Dear colleague,

The relative capacitance of your diaphragm gauge depends on pressure through one dimensionless number while the deflection is small against the diaphragm thickness. A second number, gap over thickness, decides whether the approach to the electrode or the stretching of the metal ends the linear range.

## Premises and dimensions

Take a flat, isotropic, linearly elastic Kirchhoff plate of radius $a$, thickness $h\ll a$, Young's modulus $E$ and Poisson ratio $\nu$. It has no pretension, and its rim is clamped and held radially. A flat electrode of equal radius faces it across a gap $d\ll a$ of permittivity $\varepsilon_0$. I assume small slopes, treat each ring as a parallel-plate capacitor, and omit fringe fields and electric forces. The pressure difference $p$ and deflection $w$ count positive toward the electrode. At rest, $C_0=\varepsilon_0\pi a^2/d$.

The eight quantities $C,\varepsilon_0,a,h,d,p,E,\nu$ involve three independent dimensions, so $C/C_0$ is a function of four groups: $p/E$, $a/h$, $d/h$ and $\nu$.

For $|w|\ll h$ the plate obeys $D\nabla^4w=p$, with $D=Eh^3/[12(1-\nu^2)]$ and $w=w'=0$ at $r=a$, a prime meaning $d/dr$. With $\rho=r/a$, the regular solution is

$$w=w_0(1-\rho^2)^2,\qquad w_0=\frac{pa^4}{64D}.$$

Summing the rings with $t=1-\rho^2$ gives

$$\frac{C}{C_0}=\int_0^1\frac{dt}{1-bt^2}=\frac{\operatorname{artanh}\sqrt b}{\sqrt b},\qquad 0<b<1,$$

in which the four groups have merged into

$$b=\frac{w_0}{d}=\frac{p}{p_*}=\frac{3(1-\nu^2)}{16}\,\frac pE\left(\frac ah\right)^4\frac hd .$$

Here $p_*=64Dd/a^4$ is the contact pressure of the linear plate. If you scale all lengths together, $b$ stays fixed and $C$ grows in proportion.

## The regimes of $b$

**Small load.** Expanding the integrand, with $\Delta C=C-C_0$,

$$\frac{\Delta C}{C_0}=\frac b3+\frac{b^2}5+\frac{b^3}7+\dots$$

The initial sensitivity is

$$S=\frac{C_0}{3p_*}=\frac{\pi\varepsilon_0(1-\nu^2)a^6}{16Eh^3d^2},$$

and the excess over linear response is

$$\eta=\frac{\Delta C}{Sp}-1=\frac{3b}5+\frac{3b^2}7+\dots$$

To leading order $\eta=\frac95\,\Delta C/C_0$, so, with stretching neglected, no choice of dimensions raises the relative signal at a given $\eta$. The closed form reaches $\eta$ = 1% at $b$ = 0.0165. I place the crossover out of the linear regime at $\eta=1$, where $b$ = 0.727.

**Near contact.** Put $\delta=1-b$ and $L=\ln(4/\delta)$. Expanding $\operatorname{artanh}\sqrt b=\ln(1+\sqrt b)-\frac12\ln\delta$ and $1/\sqrt b$ gives

$$\frac C{C_0}=\frac L2+\frac\delta4(L-1)+O(\delta^2L).$$

The divergence is logarithmic because the central gap is parabolic, approximately $d(\delta+2\rho^2)$.

The plot below compares the closed form for $\Delta C/C_0$, with stretching neglected, against the linear response, the series through $b^3$ and the leading logarithmic law $L/2-1$. At the marked crossover, $b$ = 0.727, the signal is twice the linear one. The series follows the closed form at small and moderate load but misses the divergence, while the logarithmic law approaches it from below as $b\to1$.

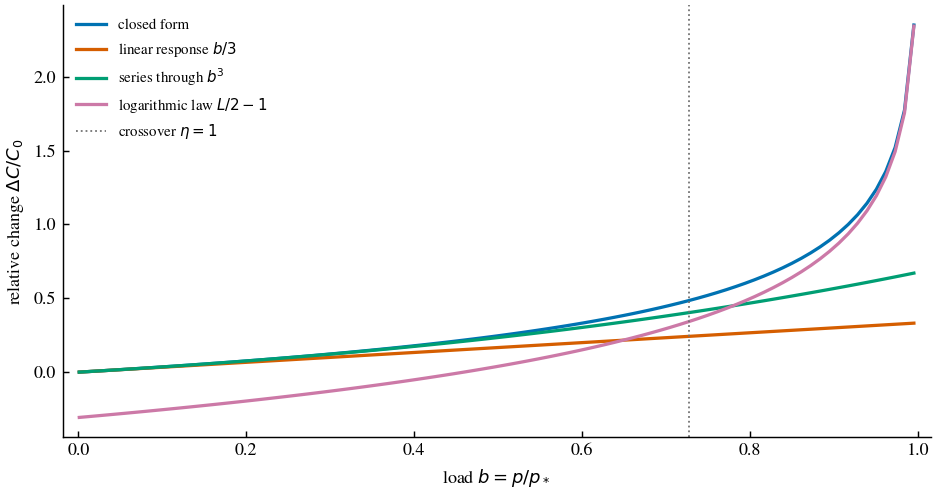

**Reverse load.** For $b=-\beta<0$ the integral becomes

$$\frac C{C_0}=\frac{\arctan\sqrt\beta}{\sqrt\beta}=\frac{\pi}{2\sqrt\beta}-\frac1\beta+O(\beta^{-2}),$$

the expansion holding for $\beta\gg1$. The capacitance then comes from the rim, $t\lesssim\beta^{-1/2}$, and the crossover lies at $\beta\sim1$. Reaching this limit with $|w_0|\ll h$ requires $d\ll h$.

## The regimes of $d/h$

Stretching adds the von Kármán energy

$$U=\frac{Eh}{2(1-\nu^2)}\int\left(e_r^2+e_\theta^2+2\nu e_re_\theta\right)dA,$$

with strains $e_r=u'+w'^2/2$ and $e_\theta=u/r$, where $u$ is the radial displacement. For the linear shape $w$, minimising with $u(0)=u(a)=0$ gives

$$u=\frac{w_0^2}{6a}\left[(5-3\nu)\rho-6(3-\nu)\rho^3+4(5-\nu)\rho^5-(7-\nu)\rho^7\right],$$

$$U=\frac{\pi(23-9\nu)Ehw_0^4}{126(1-\nu)a^2}.$$

To first order in $U$, the equilibrium potential energy is $\Pi=-pV_0/2+U$, with $V_0=\pi a^2w_0/3$. The swept volume is $V=-d\Pi/dp$. Since $V_0\propto p$ and $U\propto p^4$,

$$\frac V{V_0}=1-\frac{4U}{pV_0}=1-\kappa\left(\frac{w_0}h\right)^2,\qquad \kappa=\frac{(1+\nu)(23-9\nu)}{56}.$$

Here $w_0$ and $b$ keep their definitions as measures of the load. The term of $\Delta C/C_0$ linear in $w$ is $V/(\pi a^2d)$, and stretching alters the quadratic term at order $b^4$. Hence

$$\frac{\Delta C}{C_0}=\frac b3+\frac{b^2}5+\left(\frac17-\frac{\kappa d^2}{3h^2}\right)b^3+O(b^4).$$

The cubic term changes sign at $d/h=\sqrt{3/(7\kappa)}$.

**For $d\ll h$**, stretching changes the deflection near contact by a fraction of order $(d/h)^2$. The logarithmic law therefore requires $(d/h)^2\ll\delta\ll1$.

**For $d\gg h$**, stretching takes over at $\kappa(w_0/h)^2\sim1$, while $b$ is still small. Beyond that, the central deflection $w_c$ follows from balancing $Ehw_c^4/a^2$ against the work $pa^2w_c$:

$$\frac{\Delta C}{C_0}\sim\frac{w_c}{d}\sim\frac ad\left(\frac{pa}{Eh}\right)^{1/3},\qquad h\ll w_c\ll d.$$

The tension $N\sim Ehw_c^2/a^2$ confines bending to a rim of width $\sqrt{D/N}\sim ah/w_c$, which makes a relative correction of order $h/w_c$.

## Numbers for your gas panel

Your full scale is 1000 Torr; I take the gap as evacuated, so $p$ is the absolute pressure. As a model of the stainless steel diaphragm I assume $E$ = 200 GPa, $\nu$ = 0.3, $a$ = 15 mm, $h$ = 0.6 mm and $d$ = 0.1 mm. The following values belong to this model.

It has $C_0$ = 62.6 pF, $S$ = 5.56 fF/Torr, $p_*$ = 3750 Torr and $\kappa$ = 0.471. Its ratio $d/h$ = 0.167 lies below the value at which the cubic term vanishes, 0.954. The table takes $\Delta C$ and $\eta$ from the closed form; the last column is the fraction of swept volume lost to stretching.

| $p$ (Torr) | $b$ | $\Delta C$ (pF) | $\eta$ (%) | $\kappa(w_0/h)^2$ |
|---|---|---|---|---|
| 10 | 0.00267 | 0.0557 | 0.160 | 9.30 × 10⁻⁸ |
| 100 | 0.0267 | 0.565 | 1.63 | 9.30 × 10⁻⁶ |
| 1000 | 0.267 | 6.67 | 19.9 | 9.30 × 10⁻⁴ |

The excess reaches 1% at 61.8 Torr, while the crossover $\eta=1$ lies beyond full scale, at 2730 Torr. At full scale the stretching fraction is less than a hundredth of $\eta$, so the narrowing gap sets the curvature of the calibration.

If you lower the full scale $p_{\rm fs}$ by thinning the diaphragm, keeping the material, $a$, $d$ and the full-scale $b$ fixed, then $h\propto p_{\rm fs}^{1/3}$ and $\kappa(w_0/h)^2\propto p_{\rm fs}^{-2/3}$. The model reaches the stretching crossover $\kappa(w_0/h)^2=1$ at a full scale of 0.028 Torr, with a thickness of 18 µm.